\section*{Ripple smoothing by mass redistribution under an oblique xenon beam}

\subsection*{Problem}

A beam of Xe$^+$ ions with an energy of 40~keV strikes a silicon target at an angle $\theta=45^\circ$ from the normal of its mean surface. A Faraday cup whose aperture is perpendicular to the beam reads a current density $j_b=0.02~\mathrm{A/m^2}$. The surface carries a shallow ripple of wavelength $\lambda=100$~nm and initial amplitude $A_0=1$~nm.

The target is treated as a model solid with an assumed atomic density $N=50~\mathrm{nm^{-3}}$. Each ion shifts many target atoms. The sum of their displacement vectors points along the beam and has an assumed length $d=200$~nm. The ion energy enters the model through $d$ alone, so the numerical results belong to this model target.

The $x$ axis lies along the projection of the beam on the mean surface, and the $y$ axis lies across it. A \emph{parallel ripple} has its wavevector along $x$; a \emph{transverse ripple} has its wavevector along $y$.

\begin{enumerate}
\item[(a)] Derive the equation for the surface height and find its two coefficients at the stated angle.
\item[(b)] Find the time, the beam fluence and the wafer dose that reduce a transverse ripple to $A_1=0.5$~nm.
\item[(c)] Find what the same exposure does to a parallel ripple, at the stated angle and with the angle changed by $\pm2^\circ$.
\item[(d)] At the larger of these angles, find which ripple orientations grow.
\end{enumerate}

\subsection*{Premises and conventions}

The flux $J$ counts ions per unit time and per unit area \emph{perpendicular to the beam}. The height $h(x,y,t)$ is measured along the outward normal of the mean surface. The model rests on four premises:
\begin{itemize}
\item Redistribution is the sole process: sputtering, retained xenon, thermal surface diffusion and viscous flow are left out.
\item The length $d$ does not depend on the local angle of incidence.
\item The solid keeps the density $N$, and the component of the displacement tangential to the local surface is what transports atoms sideways.
\item The slope varies little over the distance that a single atom moves and over the depth of the moving layer, so the atom current depends on the local slope.
\end{itemize}

\subsection*{Solution (a): from displacement to height equation}

\paragraph{Ions per projected area.} Write the slopes as $p=\partial h/\partial x$ and $q=\partial h/\partial y$. The beam direction $\mathbf b$ and the outward surface normal $\mathbf n$ are
\begin{equation}
\mathbf b=(\sin\theta,\;0,\;-\cos\theta),\qquad
\mathbf n=\frac{(-p,\;-q,\;1)}{\sqrt{1+p^2+q^2}} .
\end{equation}
A surface element receives $-J\,\mathbf b\cdot\mathbf n$ ions per unit of its own area and time. Its own area exceeds its projection on the $xy$ plane by the factor $\sqrt{1+p^2+q^2}$. The rate per projected area is therefore
\begin{equation}
J\,c,\qquad c=\cos\theta+p\sin\theta .
\end{equation}
A slope that rises along the beam projection faces the beam and collects more ions.

\paragraph{Sideways displacement per ion.} Removing the normal component from $d\,\mathbf b$ leaves the tangential displacement $d\,[\mathbf b-(\mathbf b\cdot\mathbf n)\mathbf n]$. Its horizontal components are
\begin{equation}
D_x=d\left(\sin\theta-\frac{p\,c}{1+p^2+q^2}\right),\qquad
D_y=-\,d\,\frac{q\,c}{1+p^2+q^2}.
\end{equation}

\paragraph{Atom current.} An atom that moves by $\xi$ along $x$ crosses a given line $x=\text{const}$ if it starts within the distance $\xi$ before that line. Summed over all atoms moved by all ions, the net number crossing per unit time and unit length of line is the ion rate per projected area times $D_x$. The same holds for $y$. The currents are
\begin{equation}
j_x=J d\,c\left(\sin\theta-\frac{p\,c}{1+p^2+q^2}\right),\qquad
j_y=-J d\,\frac{q\,c^2}{1+p^2+q^2}.
\end{equation}

\paragraph{Linearisation.} For small slopes, $c^2=\cos^2\theta$ to zeroth order. Keeping terms up to first order in $p$ and $q$ gives
\begin{align}
j_x&=J d\left[\sin\theta\cos\theta+p\,(\sin^2\theta-\cos^2\theta)\right]
=J d\left[\tfrac12\sin2\theta-p\cos2\theta\right],\\
j_y&=-J d\,q\cos^2\theta .
\end{align}
Two effects compete in $j_x$. A rising slope collects more ions, which adds $p\sin^2\theta$ to the forward current. It also turns the surface towards normal incidence and reduces the tangential displacement, which contributes $-p\cos^2\theta$. In $j_y$ the first effect is absent to linear order, and the current runs downhill.

\paragraph{Atom balance.} A column of unit projected area gains atoms at the rate $N\,\partial h/\partial t=-(\partial j_x/\partial x+\partial j_y/\partial y)$. Hence
\begin{equation}
\frac{\partial h}{\partial t}=S_x\frac{\partial^2h}{\partial x^2}+S_y\frac{\partial^2h}{\partial y^2},\qquad
S_x=\frac{Jd}{N}\cos2\theta,\qquad S_y=\frac{Jd}{N}\cos^2\theta .
\end{equation}
This is the Carter--Vishnyakov result. The coefficients multiply second derivatives of the height, and a positive coefficient smooths. For $0\le\theta<\pi/2$, $S_y$ is positive. $S_x$ is positive below $\pi/4$, zero at $\pi/4$ and negative above it.

The atom balance gives the two coefficients plotted here against the angle of incidence, in units of $Jd/N$ with $J$, $d$ and $N$ held fixed. They are equal at normal incidence, but $S_x$ falls faster and changes sign at 45$^\circ$, while $S_y$ stays positive and approaches zero only towards grazing incidence.

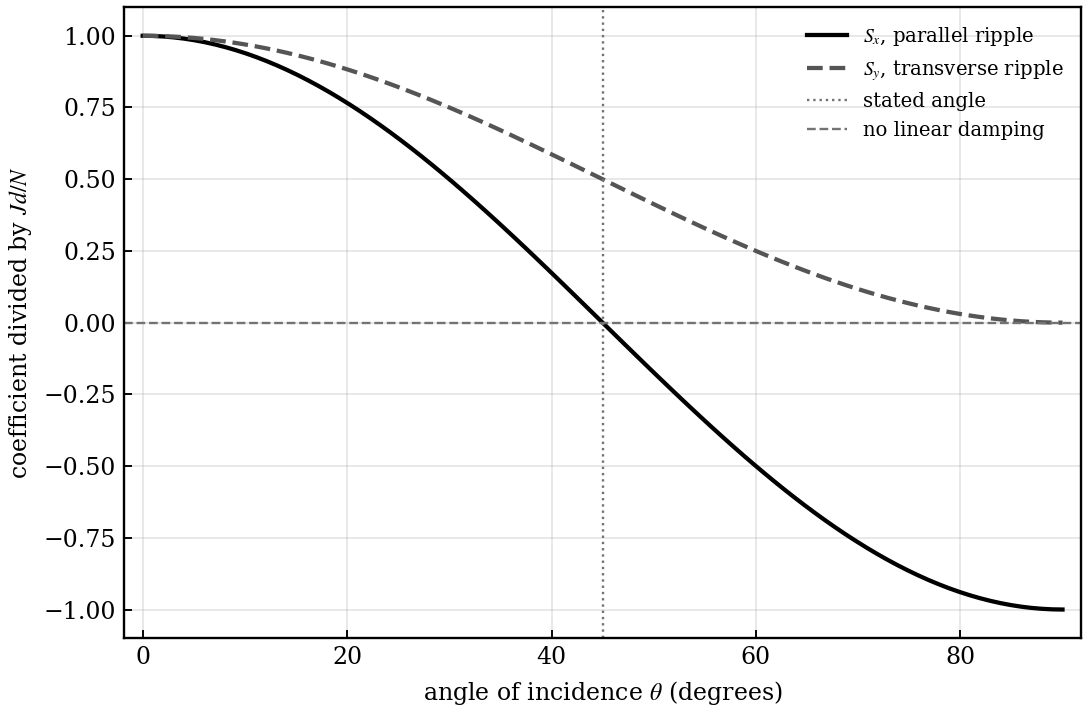

\paragraph{Numbers.} Each ion carries one elementary charge $e$, so
\begin{equation}
J=\frac{j_b}{e}=0.125~\mathrm{nm^{-2}\,s^{-1}} .
\end{equation}
The common prefactor has the unit $(\mathrm{nm^{-2}\,s^{-1}})(\mathrm{nm})/(\mathrm{nm^{-3}})=\mathrm{nm^2/s}$:
\begin{equation}
\frac{Jd}{N}=0.499~\mathrm{nm^2/s}.
\end{equation}
The stated angle equals $\pi/4$, where $\cos2\theta=0$ and $\cos^2\theta=1/2$. The coefficients are
\begin{equation}
S_x=0,\qquad S_y=0.250~\mathrm{nm^2/s}.
\end{equation}

\subsection*{Solution (b): exposure for the transverse ripple}

Insert $h=A(t)\cos(ky)$ with $k=2\pi/\lambda=0.0628~\mathrm{nm^{-1}}$ into the height equation. The second derivative brings down $-k^2$, so
\begin{equation}
\frac{dA}{dt}=-S_yk^2A,\qquad A(t)=A_0\,e^{-S_yk^2t}.
\end{equation}
Solving $A(t)=A_1$ for the time gives
\begin{equation}
t_1=\frac{\ln(A_0/A_1)}{S_yk^2}=703~\mathrm{s}.
\end{equation}
The beam fluence, counted perpendicular to the beam, is
\begin{equation}
\Phi=Jt_1=\frac{N\ln(A_0/A_1)}{d\,k^2\cos^2\theta}=87.8~\mathrm{nm^{-2}} .
\end{equation}
The flux has cancelled: in this model the smoothing depends on the fluence and not on the rate at which it is delivered.

The wafer dose counts ions per unit area of the mean surface. The beam spreads over an area larger by $1/\cos\theta$, so
\begin{equation}
D_w=\Phi\cos\theta=62.1~\mathrm{nm^{-2}} .
\end{equation}
One ion per $\mathrm{nm^2}$ equals $10^{14}$ ions per $\mathrm{cm^2}$. A recipe that enters $D_w$ where the tool expects $\Phi$ underexposes the surface by the factor $\cos\theta$.

\paragraph{Check of the small-slope step.} The largest initial slope is $s=kA_0=0.0628$. For a transverse ripple the full current is $j_y=-Jd\cos^2\theta\,q/(1+q^2)$. Projecting the resulting $\partial h/\partial t$ on $\cos(ky)$ multiplies the linear decay rate by
\begin{equation}
\frac1\pi\int_0^{2\pi}\frac{\sin^2u}{1+s^2\sin^2u}\,du
=\frac{2}{s^2}\left(1-\frac{1}{\sqrt{1+s^2}}\right)=0.9970.
\end{equation}
At the start, the linear formula thus overstates the decay rate of this component by 0.30 percent.

\subsection*{Solution (c): the parallel ripple and its sensitivity to angle}

For $h=A(t)\cos(kx)$ the same steps give $A(t)=A_0e^{-S_xk^2t}$. At the stated angle $S_x=0$, and the linear model leaves the amplitude at 1~nm. For another angle $\theta'$, with the same $J$ and the same time $t_1$,
\begin{equation}
A(t_1)=A_0\exp\left[-\frac{Jd}{N}\,k^2t_1\cos2\theta'\right].
\end{equation}
The results are:

\begin{center}
\begin{tabular}{cccc}
\hline
Angle & $S_x$ ($\mathrm{nm^2/s}$) & $S_y$ ($\mathrm{nm^2/s}$) & Parallel amplitude at $t_1$ (nm)\\
\hline
$43^\circ$ & $0.0348$ & $0.267$ & $0.908$\\
$45^\circ$ & $0$ & $0.250$ & $1$\\
$47^\circ$ & $-0.0348$ & $0.232$ & $1.10$\\
\hline
\end{tabular}
\end{center}

The smaller angle smooths the parallel ripple and the larger one amplifies it. The initial slope stays below $\cot\theta'$ at all three angles, so no part of the initial ripple shadows another.

\paragraph{What remains when $S_x$ vanishes.} For a parallel ripple at $\theta=\pi/4$, setting $q=0$ in the full current gives
\begin{equation}
j_x=\frac{Jd}{2}\,\frac{1-p^2}{1+p^2}=Jd\left(\tfrac12-p^2+\dots\right).
\end{equation}
The first surviving term in the height equation is quadratic. For the initial cosine it yields
\begin{equation}
\frac{\partial h}{\partial t}=\frac{Jd}{N}\frac{\partial}{\partial x}\left(\frac{\partial h}{\partial x}\right)^2
=\frac{Jd}{N}\,k^3A_0^2\sin(2kx).
\end{equation}
The prefactor of the sine is 0.124~pm/s. This term starts a component of half the wavelength and has no projection on the original cosine. A zero coefficient therefore means zero linear damping, and the profile can still change its shape.

\subsection*{Solution (d): orientations that grow}

Let the wavevector make an angle $\psi$ with the $x$ axis, so that $k_x=k\cos\psi$ and $k_y=k\sin\psi$. The amplitude obeys
\begin{equation}
\frac{dA}{dt}=-k^2\left(S_x\cos^2\psi+S_y\sin^2\psi\right)A .
\end{equation}
Growth requires a negative bracket. For $\pi/4<\theta'<\pi/2$ and $0\le\psi<\pi/2$ this means
\begin{equation}
\tan^2\psi<-\frac{S_x}{S_y}=-\frac{\cos2\theta'}{\cos^2\theta'}=\tan^2\theta'-1 .
\end{equation}
At $\theta'=47^\circ$ the boundary lies at $\psi_c=21.2^\circ$. Ripples whose wavevector lies closer than $\psi_c$ to the projected beam axis grow by redistribution; those farther from it decay. The prefactor $Jd/N$ cancels from this boundary, so $\psi_c$ does not depend on the assumed values of $d$ and $N$.

\subsection*{Answer}

At $\theta=45^\circ$ the model gives $S_x=0$ and $S_y=0.250~\mathrm{nm^2/s}$. A beam fluence of 87.8~$\mathrm{nm^{-2}}$, or a wafer dose of 62.1~$\mathrm{nm^{-2}}$, reduces the transverse ripple from 1~nm to 0.5~nm. The parallel ripple has no linear damping at this angle; a decrease of the angle by 2$^\circ$ makes it decay, and an equal increase makes it grow.